# Hypocoercive decay of underdamped Langevin dynamics

## Premises and conventions

A particle of mass $m$ and coordinate $q$ moves in a potential $V(q)$, in contact with a bath at temperature $T$. With $s$ the time and $\Gamma>0$ a constant friction rate, it obeys

$$m\frac{d^2q}{ds^2}=-V'(q)-m\Gamma\frac{dq}{ds}+\sqrt{2m\Gamma k_BT}\,\xi(s),$$

where $\xi$ is Gaussian white noise with zero mean and correlation $\delta(s-s')$. Choose a length $\ell$, put $v_T=\sqrt{k_BT/m}$ and $\tau=\ell/v_T$, and define the reduced quantities

$$x=\frac q\ell,\qquad v=\frac1{v_T}\frac{dq}{ds},\qquad t=\frac s\tau,\qquad U=\frac V{k_BT},\qquad \gamma=\Gamma\tau .$$

The coordinate $x$ runs over a ring or over the real line. The potential is smooth, and $Z=\int e^{-U}dx$ is finite. The equilibrium density is

$$W_{\rm eq}(x,v)=\rho(x)\,\frac{e^{-v^2/2}}{\sqrt{2\pi}},\qquad \rho=\frac{e^{-U}}Z .$$

For real functions write $\langle f,g\rangle=\iint fg\,W_{\rm eq}\,dx\,dv$, $\|f\|^2=\langle f,f\rangle$ and $\langle f\rangle=\langle f,1\rangle$. For functions of $x$ these reduce to integrals with the weight $\rho$. A prime on such a function means $d/dx$, and a dot means $\partial_t$. Two hypotheses are made on the potential.

- **(P) Poincaré inequality.** There is a $\kappa>0$ such that $\|f'\|^2\ge\kappa\|f\|^2$ for every $f(x)$ with $\langle f\rangle=0$.
- **(B) Bounded curvature.** There is a $K\ge0$ such that $|U''|\le K$ everywhere.

All functions are taken to be smooth, with the norms that appear finite, and to be periodic or to fall off so that integrations by parts leave no boundary terms.

## Problem 1. The equation for the deviation from equilibrium

Write the normalized phase-space density as $W=W_{\rm eq}(1+h)$. Find the generator $\mathcal L$ in $\dot h=\mathcal Lh$, split it into a symmetric and an antisymmetric part, and relate $\|h\|$ to the distance between $W$ and $W_{\rm eq}$.

**Solution.** The noise rescales as $\xi(s)=\tau^{-1/2}\tilde\xi(t)$, with $\tilde\xi$ of correlation $\delta(t-t')$. Since $k_BT\tau/(mv_T\ell)=1$, the equations of motion become $\dot x=v$ and $\dot v=-U'-\gamma v+\sqrt{2\gamma}\,\tilde\xi$. Their Fokker–Planck equation is the Klein–Kramers equation

$$\dot W=-v\,\partial_xW+U'\partial_vW+\gamma\,\partial_v\left(vW+\partial_vW\right).$$

The first two terms together annihilate any function of the energy $E=v^2/2+U$, and hence $W_{\rm eq}$. In the last term, $vW+\partial_vW=W_{\rm eq}\,\partial_vh$. Division by $W_{\rm eq}$ gives

$$\dot h=\mathcal Lh=-v\,\partial_xh+U'\partial_vh+\gamma\left(\partial_v^2-v\,\partial_v\right)h. \tag{1}$$

Introduce $D=\partial_x$ and $a=\partial_v$. Because $\partial_xW_{\rm eq}=-U'W_{\rm eq}$ and $\partial_vW_{\rm eq}=-vW_{\rm eq}$, integration by parts gives the adjoints

$$D^*=-\partial_x+U',\qquad a^*=-\partial_v+v .$$

The operators in $x$ commute with those in $v$. With $v=a+a^*$, equation (1) takes the form

$$\mathcal L=\mathcal A+\mathcal S,\qquad \mathcal A=aD^*-a^*D,\qquad \mathcal S=-\gamma\,a^*a. \tag{2}$$

Taking adjoints shows that $\mathcal A^*=-\mathcal A$ and $\mathcal S^*=\mathcal S$. The normalization of $W$ means that $\langle h\rangle=0$ at all times.

The distance from equilibrium is defined by

$$\|W-W_{\rm eq}\|_{\rm eq}^2=\iint\frac{(W-W_{\rm eq})^2}{W_{\rm eq}}\,dx\,dv=\|h\|^2 .$$

By the Cauchy–Schwarz inequality it also controls the integrated absolute difference:

$$\iint|W-W_{\rm eq}|\,dx\,dv=\langle|h|\rangle\le\|h\|. \tag{3}$$

## Problem 2. The symmetric part has no gap

Show that $\|h\|$ cannot increase, but that there is no $\sigma>0$ with $-\langle h,\mathcal Sh\rangle\ge\sigma\|h\|^2$ for all $h$ of zero mean. Deduce that a bound $\|h(t)\|\le Ce^{-\lambda t}\|h(0)\|$ with $\lambda>0$, valid for all initial states, requires $C>1$.

**Solution.** The antisymmetric part drops out of $\langle h,\mathcal Lh\rangle$, so that

$$\frac d{dt}\|h\|^2=2\langle h,\mathcal Sh\rangle=-2\gamma\|\partial_vh\|^2\le0. \tag{4}$$

Take $h(0)=f(x)$, nonzero and of zero mean. This state has Maxwellian velocities and a spatial density different from $\rho$. It satisfies $\mathcal Sf=0$, which excludes every $\sigma>0$: the symmetric part has no gap in $x$.

For this state (1) gives $h(t)=f-t\,vf'+O(t^2)$, and therefore $\partial_vh=-tf'+O(t^2)$. Inserting this in (4) and integrating over time,

$$\|h(t)\|^2=\|f\|^2-\tfrac23\gamma\|f'\|^2t^3+O(t^4). \tag{5}$$

The proposed bound at $t=0$ requires $C\ge1$. With $C=1$ it would require $\|h(t)\|^2\le\|f\|^2[1-2\lambda t+O(t^2)]$, which contradicts (5) at small $t$. Hence $C>1$.

## Problem 3. The moment hierarchy

Expand $h$ in Hermite polynomials of the velocity. Find the equations of motion of the coefficients, and express the loss (4) through them.

**Solution.** The functions $\psi_n=(a^*)^n1/\sqrt{n!}$ form a complete orthonormal set for the Maxwellian weight. The first three are $\psi_0=1$, $\psi_1=v$ and $\psi_2=(v^2-1)/\sqrt2$. The commutator $[a,a^*]=1$ gives

$$a\psi_n=\sqrt n\,\psi_{n-1},\qquad a^*\psi_n=\sqrt{n+1}\,\psi_{n+1}.$$

Put $h=\sum_{n\ge0}h_n(x,t)\,\psi_n(v)$. The spatial density is then $\int W\,dv=\rho(1+h_0)$, with $\langle h_0\rangle=0$, and the current is $\int vW\,dv=\rho h_1$. Projecting (2) on $\psi_n$ yields

$$\dot h_n=\sqrt{n+1}\,D^*h_{n+1}-\sqrt n\,Dh_{n-1}-\gamma n\,h_n .$$

The two lowest equations are

$$\dot h_0=D^*h_1,\qquad \dot h_1=-Dh_0+\sqrt2\,D^*h_2-\gamma h_1. \tag{6}$$

With the abbreviation $y_n=\|h_n\|$, orthonormality gives

$$\|h\|^2=\sum_{n\ge0}y_n^2,\qquad \frac d{dt}\|h\|^2=-2\gamma\sum_{n\ge1}n\,y_n^2. \tag{7}$$

The loss contains every $y_n$ except $y_0$. The density deviation $h_0$ drives the damped coefficient $h_1$ through the term $-Dh_0$ in (6). The next two problems turn this coupling into a loss term for $y_0$.

## Problem 4. An auxiliary field

Let $\varphi(x,t)$ be the solution of zero mean of $D^*D\varphi=h_0$, and put $u=D\varphi$. Show that $\varphi$ exists and that

$$\|u\|\le\frac{y_0}{\sqrt\kappa},\qquad \|Du\|\le\sqrt B\,y_0,\qquad B=1+\frac K\kappa. \tag{8}$$

**Solution.** By (P), the functions of zero mean with a square-integrable derivative form a Hilbert space with the scalar product $\langle Df,Dg\rangle$, and $f\mapsto\langle f,h_0\rangle$ is a bounded linear functional on it. The Riesz representation theorem supplies a unique $\varphi$ with

$$\langle Df,D\varphi\rangle=\langle f,h_0\rangle$$

for all $f$ in that space. The relation holds for constant $f$ as well, because $\langle h_0\rangle=0$. Thus $D^*u=h_0$, and $u$ depends linearly on $h_0$.

Choose $f=\varphi$ and use first the Cauchy–Schwarz inequality and then (P):

$$\|u\|^2=\langle\varphi,h_0\rangle\le\|\varphi\|\,y_0\le\frac{\|u\|\,y_0}{\sqrt\kappa}.$$

This is the first estimate. For the second, direct differentiation gives the commutator $DD^*-D^*D=U''$, so that

$$y_0^2=\|D^*u\|^2=\langle u,DD^*u\rangle=\|Du\|^2+\langle u,U''u\rangle .$$

Hypothesis (B) implies $U''\ge-K$. Therefore

$$\|Du\|^2\le y_0^2+K\|u\|^2\le\left(1+\frac K\kappa\right)y_0^2 .$$

## Problem 5. The position–velocity cross term

Define

$$G=\langle h_1,u\rangle=\iint v\,u(x,t)\,W\,dx\,dv ,$$

the correlation of the velocity with the function $u$ of position. Bound $|G|$ in terms of $\|h\|^2$, and show that $\dot G$ contains the term $-y_0^2$.

**Solution.** From (8) and $2y_0y_1\le y_0^2+y_1^2$,

$$2|G|\le\frac{2y_0y_1}{\sqrt\kappa}\le\frac{\|h\|^2}{\sqrt\kappa}. \tag{9}$$

Differentiate $G$, insert the second equation of (6), and move $D$ and $D^*$ to the other factor:

$$\dot G=-\langle h_0,D^*u\rangle+\sqrt2\,\langle h_2,Du\rangle-\gamma\langle h_1,u\rangle+\langle h_1,\dot u\rangle .$$

The first term equals $-y_0^2$, because $D^*u=h_0$. By (8), the second is at most $\sqrt{2B}\,y_0y_2$ and the third is at most $\gamma y_0y_1/\sqrt\kappa$.

For the fourth term, differentiate $D^*u=h_0$ in time and use the first equation of (6), which gives $D^*\dot u=D^*h_1$. The scalar product with $\dot\varphi$, for which $D\dot\varphi=\dot u$, gives

$$\|\dot u\|^2=\langle h_1,\dot u\rangle\le y_1\|\dot u\|.$$

Hence $\|\dot u\|\le y_1$ and $\langle h_1,\dot u\rangle\le y_1^2$. Collecting the four terms,

$$\dot G\le-y_0^2+\frac\gamma{\sqrt\kappa}\,y_0y_1+\sqrt{2B}\,y_0y_2+y_1^2. \tag{10}$$

Each positive term on the right contains $y_1$ or $y_2$, and both of these appear in the loss (7).

## Problem 6. The modified norm and the decay bound

Let $\mathcal H=\|h\|^2+2\varepsilon G$, with

$$\varepsilon=\frac{\kappa\gamma}{\gamma^2+M},\qquad M=K+3\kappa. \tag{11}$$

(a) Show that $\sqrt{\mathcal H}$ is a norm equivalent to $\|h\|$.

(b) Show that $\dot{\mathcal H}\le-\varepsilon\|h\|^2$.

(c) Derive an exponential bound on $\|W-W_{\rm eq}\|_{\rm eq}$.

**Solution.** (a) Put $\delta=\varepsilon/\sqrt\kappa$. Since $\gamma^2+M\ge2\gamma\sqrt M$ and $M\ge3\kappa$,

$$\delta\le\frac{\sqrt\kappa}{2\sqrt M}\le\frac1{2\sqrt3}<1 .$$

The functional $\mathcal H$ is a quadratic form in $h$, and (9) gives

$$(1-\delta)\|h\|^2\le\mathcal H\le(1+\delta)\|h\|^2. \tag{12}$$

The form is therefore positive definite, and its square root is a norm equivalent to $\|h\|$.

(b) Adding (7) and $2\varepsilon$ times (10) gives $-\tfrac12\dot{\mathcal H}\ge Q+\gamma\sum_{n\ge3}n\,y_n^2$, where

$$Q=\varepsilon y_0^2+(\gamma-\varepsilon)y_1^2+2\gamma y_2^2-\frac{\varepsilon\gamma}{\sqrt\kappa}\,y_0y_1-\varepsilon\sqrt{2B}\,y_0y_2 .$$

Complete the squares so as to absorb the two mixed terms:

$$\begin{aligned}Q={}&\frac\gamma2\left(y_1-\frac{\varepsilon y_0}{\sqrt\kappa}\right)^2+\gamma\left(y_2-\frac\varepsilon\gamma\sqrt{\frac B2}\,y_0\right)^2\\&+\varepsilon\left[1-\frac\varepsilon2\left(\frac\gamma\kappa+\frac B\gamma\right)\right]y_0^2+\left(\frac\gamma2-\varepsilon\right)y_1^2+\gamma y_2^2 .\end{aligned}$$

The choice (11) can be written as

$$\frac1\varepsilon=\frac\gamma\kappa+\frac{B+2}\gamma .$$

It has two consequences. First, $\varepsilon(\gamma/\kappa+B/\gamma)\le1$, so the coefficient of $y_0^2$ in the second line is at least $\varepsilon/2$. Second, $B\ge1$ implies $\varepsilon\le\gamma/3$, so the coefficient of $y_1^2$ is at least $3\varepsilon/2-\varepsilon=\varepsilon/2$. The coefficients of $y_n^2$ for $n\ge2$ are at least $\gamma$, which exceeds $\varepsilon/2$. Dropping the two squares leaves

$$-\tfrac12\dot{\mathcal H}\ge\frac\varepsilon2\sum_{n\ge0}y_n^2=\frac\varepsilon2\|h\|^2 .$$

(c) By the upper estimate in (12),

$$\dot{\mathcal H}\le-2\lambda\mathcal H,\qquad \lambda=\frac\varepsilon{2(1+\delta)} .$$

Grönwall's lemma gives $\mathcal H(t)\le e^{-2\lambda t}\mathcal H(0)$. Apply the lower estimate of (12) at time $t$ and the upper one at time $0$, and take the square root. For all $t\ge0$,

$$\boxed{\;\|W(t)-W_{\rm eq}\|_{\rm eq}\le C\,e^{-\lambda t}\,\|W(0)-W_{\rm eq}\|_{\rm eq}\;} \tag{13}$$

with $C^2=(1+\delta)/(1-\delta)$. Inserting (11),

$$\lambda=\frac{\kappa\gamma}{2\left(\gamma^2+\sqrt\kappa\,\gamma+M\right)},\qquad C=\sqrt{\frac{\gamma^2+\sqrt\kappa\,\gamma+M}{\gamma^2-\sqrt\kappa\,\gamma+M}}. \tag{14}$$

The result holds for every $\gamma>0$ under (P) and (B). The prefactor exceeds 1, as Problem 2 requires. Exponential decay of the form (13), for a generator whose symmetric part has no gap, is called hypocoercive decay.

## Problem 7. Dependence on the friction

(a) Show that $\lambda\ge c\min(\gamma,1/\gamma)$ with $c$ independent of $\gamma$, and find the friction at which $\lambda$ is largest.

(b) Let $U$ have a finite variance $\sigma_U^2$ in equilibrium. Suppose that (13) holds for all initial states with some pair of positive constants $C_1,\lambda_1$ in place of $C,\lambda$. Show that $\lambda_1/C_1$ is at most a constant times $\min(\gamma,1/\gamma)$.

**Solution.** (a) Each of $\gamma^2$, $\gamma$ and $1$ is at most $\max(1,\gamma^2)$, and $\gamma/\max(1,\gamma^2)=\min(\gamma,1/\gamma)$. Equation (14) therefore gives

$$\boxed{\;\lambda\ge c\,\min\left(\gamma,\frac1\gamma\right),\qquad c=\frac\kappa{2\left(1+\sqrt\kappa+K+3\kappa\right)}\;} \tag{15}$$

with equality at $\gamma=1$. The limiting forms of (14) are $\lambda\simeq\kappa\gamma/(2M)$ for $\gamma\to0$ and $\lambda\simeq\kappa/(2\gamma)$ for $\gamma\to\infty$.

The derivative $d\lambda/d\gamma$ has the sign of $M-\gamma^2$. The largest guaranteed rate is thus

$$\lambda_{\max}=\frac\kappa{2\left(2\sqrt M+\sqrt\kappa\right)}\qquad\text{at}\qquad\gamma=\sqrt M .$$

The parameter $\delta$, and with it $C$, peaks at the same friction. From $\delta\le1/(2\sqrt3)$ it follows that $C^2\le(2\sqrt3+1)/(2\sqrt3-1)$. This limits $C$ to 1.346 for every friction and every admissible potential.

(b) Let $g(x,v)$ have zero mean. Then $\mathcal Lg$ has zero mean too, and both decay under the evolution $e^{t\mathcal L}$. Integrating $\frac d{dt}e^{t\mathcal L}g=e^{t\mathcal L}\mathcal Lg$ over all positive times gives $g=-\int_0^\infty e^{t\mathcal L}\mathcal Lg\,dt$. The supposed bound then yields $\|g\|\le(C_1/\lambda_1)\|\mathcal Lg\|$, that is,

$$\frac{\lambda_1}{C_1}\le\frac{\|\mathcal Lg\|}{\|g\|}. \tag{16}$$

As a first trial function take the energy deviation $g=E-\langle E\rangle$. Equation (1) gives $\mathcal Lg=-\gamma(v^2-1)$. The Gaussian moments give $\|v^2-1\|^2=2$ and $\|g\|^2=\tfrac12+\sigma_U^2$, so that

$$\frac{\lambda_1}{C_1}\le\frac{2\gamma}{\sqrt{1+2\sigma_U^2}}\le2\gamma. \tag{17}$$

As a second take $g=f-vf'/\gamma$, where $f(x)$ is a fixed nonzero function of zero mean. The terms linear in $v$ cancel in (1), leaving

$$\mathcal Lg=\frac1\gamma\left[(v^2-1)f''-D^*Df\right].$$

The two terms in the bracket are orthogonal, and $\|g\|\ge\|f\|$. Hence (16) gives

$$\frac{\lambda_1}{C_1}\le\frac R\gamma,\qquad R^2=\frac{\|D^*Df\|^2+2\|f''\|^2}{\|f\|^2}. \tag{18}$$

Together, (17) and (18) give $\lambda_1/C_1\le\max(2,R)\min(\gamma,1/\gamma)$. Among bounds whose prefactor stays bounded as the friction varies, the powers of $\gamma$ in (15) cannot be improved at either end.

## Problem 8. The constants of the cosine potential

Let $V(q)=-k_BT\cos(2\pi q/b)$, a potential of period $b$ whose barrier, from minimum to maximum, is $2k_BT$. Choose $\ell=b/2\pi$. Show that (P) and (B) hold on the ring with $\kappa=1$ and $K=1$, and bound the best Poincaré constant from above. Use the function $w=\sin x\;e^{-(\cos x)/3}$.

**Solution.** The reduced potential is $U=-\cos x$. On the real line $e^{-U}$ is not integrable, so the position is taken modulo $2\pi$. The coefficients of the Klein–Kramers equation are periodic, and the sum of $W$ over all translates by $2\pi$ therefore solves the same equation on the ring. Everything below refers to this folded density. Since $U''=\cos x$, hypothesis (B) holds with $K=1$.

On the ring, $D^*D=-\partial_x^2+\sin x\,\partial_x$ is a regular periodic Sturm–Liouville operator with a complete set of eigenfunctions. The eigenvalue zero belongs to the constants, and the best constant in (P) is the smallest positive eigenvalue $\kappa_1$. As $U$ is even, each eigenfunction can be chosen odd or even.

*Odd eigenfunctions.* Differentiation of $w$ gives

$$D^*Dw=\left(1+\tfrac29\sin^2x\right)w. \tag{19}$$

A smooth odd periodic function $f$ vanishes at $0$ and $\pi$, where $w$ has its simple zeros. It can thus be written as $f=wr$ with smooth $r$. Use the identity $f'^2=w^2r'^2+(wr^2)'w'$ and integrate its last term by parts:

$$\|f'\|^2=\|wr'\|^2+\langle wr^2,D^*Dw\rangle\ge\left\langle\left(1+\tfrac29\sin^2x\right)f^2\right\rangle\ge\|f\|^2 .$$

Every eigenvalue with an odd eigenfunction is therefore at least 1.

*Even eigenfunctions.* Let $D^*Df=\mu f$ with $f$ even and $\mu>0$. The function $\chi=e^{-U}f'$ is odd and nonzero, and the eigenvalue equation reads $e^U\chi'=-\mu f$. One more differentiation gives

$$-\chi''-U'\chi'=\mu\chi .$$

Because $U'(x+\pi)=-U'(x)$, the shifted function $\chi(x+\pi)$ is an eigenfunction of $D^*D$ with the same eigenvalue $\mu$. It is odd, so $\mu\ge1$ by the previous case. Thus (P) holds with $\kappa=1$.

Finally, $w$ is odd and so has zero mean. Its Rayleigh quotient bounds $\kappa_1$ from above, and with (19),

$$1\le\kappa_1\le1+\frac29\,\frac{\langle w^2\sin^2x\rangle}{\langle w^2\rangle}.$$

Numerical integration gives 1.166 for the right-hand side.

## Problem 9. Relaxation over a barrier of $2k_BT$

Take the potential of Problem 8.

(a) Write out the decay bound and its optimum.

(b) Use $f=\sin x$ in (18) to limit any other bound of the same form.

(c) The particle starts uniformly distributed over the period, with Maxwellian velocities. Find a time $t_*$ after which $\iint|W-W_{\rm eq}|\,dx\,dv$ is guaranteed to be at most $\eta$ = 0.01. Evaluate it for $\gamma$ = 0.1, 1, 2 and 10. Convert the results to physical time for a model adatom on a semiconductor surface, with mass 28 amu, temperature 600 K and an assumed period of 0.4 nm.

**Solution.** (a) With $\kappa=K=1$ one has $M=4$, and (14) and (15) become

$$\boxed{\;\lambda=\frac\gamma{2(\gamma^2+\gamma+4)}\ge\frac1{12}\min\left(\gamma,\frac1\gamma\right),\qquad C=\sqrt{\frac{\gamma^2+\gamma+4}{\gamma^2-\gamma+4}}\;} \tag{20}$$

The guaranteed rate is largest at $\gamma=2$, where $\lambda=1/10$ and $C$ takes its largest value, $\sqrt{5/3}$.

(b) Write $I_n=\frac1{2\pi}\int_0^{2\pi}e^{\cos x}\cos nx\,dx$ for the modified Bessel functions at argument 1. They obey $I_{n-1}-I_{n+1}=2nI_n$. Then $Z=2\pi I_0$ and $\langle\cos nx\rangle=I_n/I_0$.

For $f=\sin x$,

$$\|f\|^2=\|f''\|^2=\frac{I_0-I_2}{2I_0}=\frac{I_1}{I_0}.$$

Further, $D^*Df=\sin x\,(1+\cos x)$, whose square is

$$\tfrac12(1-\cos2x)+\tfrac12(\cos x-\cos3x)+\tfrac18(1-\cos4x).$$

By the recurrence, the three terms have the means $I_1/I_0$, $2I_2/I_0$ and $(I_1-3I_2)/I_0$. Their sum is $(2I_1-I_2)/I_0$, and (18) gives

$$R^2=4-\frac{I_2}{I_1}.$$

Thus $R$ = 1.94, which is less than 2. Every valid pair of constants obeys $\lambda_1/C_1\le2\min(\gamma,1/\gamma)$. The pair (20) has $\lambda/C\ge\frac1{12}\sqrt{3/5}\,\min(\gamma,1/\gamma)$. At every friction, the best attainable ratio of rate to prefactor therefore lies between 0.0645 and 2 times $\min(\gamma,1/\gamma)$.

The plot below shows these two limits as functions of the friction, together with the guaranteed rate $\lambda$ and the ratio $\lambda/C$ from (20), for $\kappa=K=1$. All four curves rise as $\gamma$ at weak friction and fall as $1/\gamma$ at strong friction, and $\lambda$ peaks in between, at $\gamma=2$. The best attainable ratio lies between the curve $\lambda/C$ and the upper limit, which run parallel at both ends on the logarithmic axes, so (20) falls short of it by at most a constant factor.

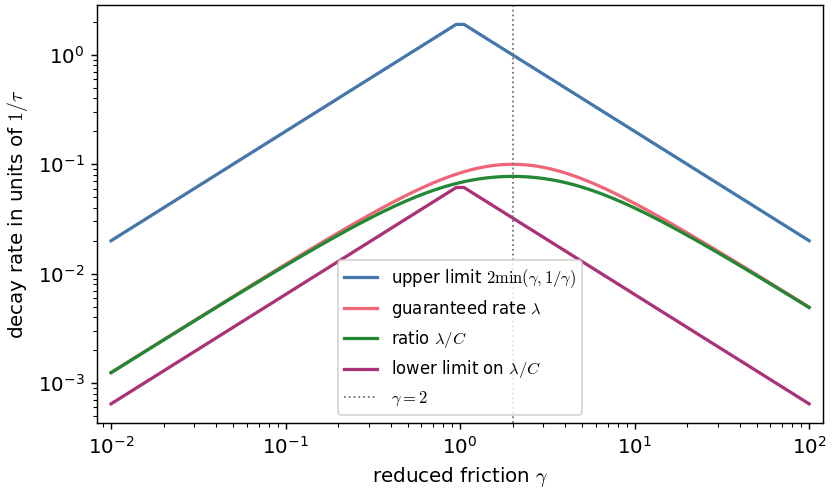

(c) The initial deviation is independent of the velocity:

$$h(0)=\frac1{2\pi\rho}-1=I_0\,e^{-\cos x}-1 .$$

The substitution $x\to x+\pi$ in the integrals gives $\|h(0)\|^2=I_0^2-1$ and $\|\partial_xh(0)\|^2=I_0I_1$. The initial distance is $\|h(0)\|$ = 0.776. By (5), the relaxation begins as

$$\|h(t)\|^2=I_0^2-1-\tfrac23\gamma I_0I_1t^3+O(t^4),$$

with zero slope. By (3) and (13), the integrated absolute difference is nevertheless at most $\eta$ for all $t\ge t_*$, where

$$t_*=\frac1\lambda\ln\frac{C\sqrt{I_0^2-1}}\eta .$$

For the model adatom the barrier $2k_BT$ is 103 meV, and the unit of time is

$$\tau=\frac b{2\pi}\sqrt{\frac m{k_BT}},$$

which amounts to 0.151 ps. The formulas give the following values.

| $\gamma$ | $\lambda$ | $\frac1{12}\min(\gamma,1/\gamma)$ | $C$ | $t_*$ | $t_*\tau$ (ps) |
|---|---|---|---|---|---|
| 0.1 | 0.0122 | 0.00833 | 1.025 | 360 | 54.3 |
| 1 | 0.0833 | 0.0833 | 1.225 | 54.7 | 8.24 |
| 2 | 0.100 | 0.0417 | 1.291 | 46.1 | 6.95 |
| 10 | 0.0439 | 0.00833 | 1.101 | 101 | 15.3 |

The shortest of these times belongs to $\gamma=2$, which in the model is a velocity damping time $1/\Gamma$ of 0.0754 ps. At that friction every initial state with finite $\|h(0)\|$ satisfies

$$\|W(t)-W_{\rm eq}\|_{\rm eq}\le\sqrt{\tfrac53}\;e^{-t/10}\,\|W(0)-W_{\rm eq}\|_{\rm eq},$$

and the model adatom, started uniformly, is within $\eta$ of equilibrium after at most 6.95 ps.